# Set the diagonal hopping

In one mean-field description of a composite Fermi liquid, each electron is split into three fermions, two of which are gapped "partners". The figure shows the bands of one partner on a square lattice with half a flux quantum per cell. The diagonal hopping $t'$ is a free parameter of this trial state. Wavevectors are in inverse lattice spacings.

Three settings of $t'$ are known only by where the edges of the **empty** band lie:

| Setting | Lower edge | Upper edge |
|---|---|---|
| P | $(\pi/2,0)$ | $(\pi/2,\pi/2)$ |
| Q | $(\pi/2,\pi/2)$ | $(0,0)$ |
| R | $(\pi/2,0)$ | $(0,0)$ |

Order them by increasing $t'$. Then choose a $t'$ that makes the gap as large as possible compared with the width of one band, and keeps it so if $t'$ drifts a little either way.

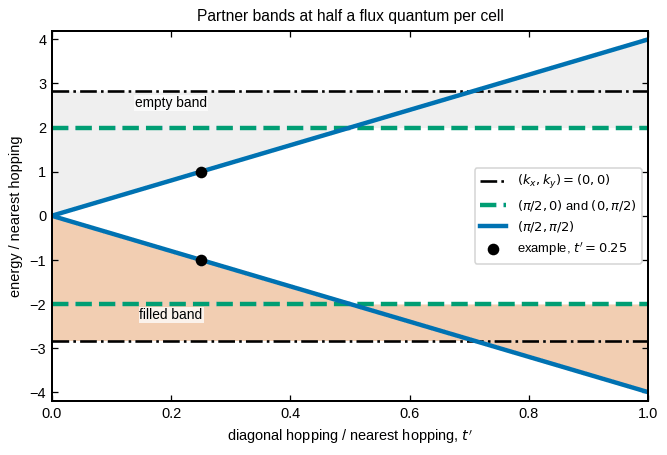

## Line of reasoning

**Why three lines are enough.** With $u=\sin^2k_x$ and $v=\sin^2k_y$, the energies obey

$$(E/2)^2=2-u-v+4t'^2uv.$$

This is linear in $u$ at fixed $v$, and the reverse, so the extremes sit at the corners of the square $0\le u,v\le1$. Those corners are the drawn wavevectors. Only at $u=v=1$ does $t'$ enter, so only the blue line tilts.

**The order.** Follow the upper blue line from the left. It starts as the lower edge of the grey band, passes into the interior at the teal line, and emerges as the upper edge at the black one. The order is Q, R, P.

**The choice.** In Q, raising $t'$ opens the gap and thins the band together. In P, it only thickens the band. In R, blue moves through the interior and touches neither edge, so gap and width both stand still. Read them off there: their ratio is nearly five, the best on the plot. For tolerance, take the middle of the window between the two crossings, $t'\approx0.6$, which leaves room for a drift of about 0.1 on either side.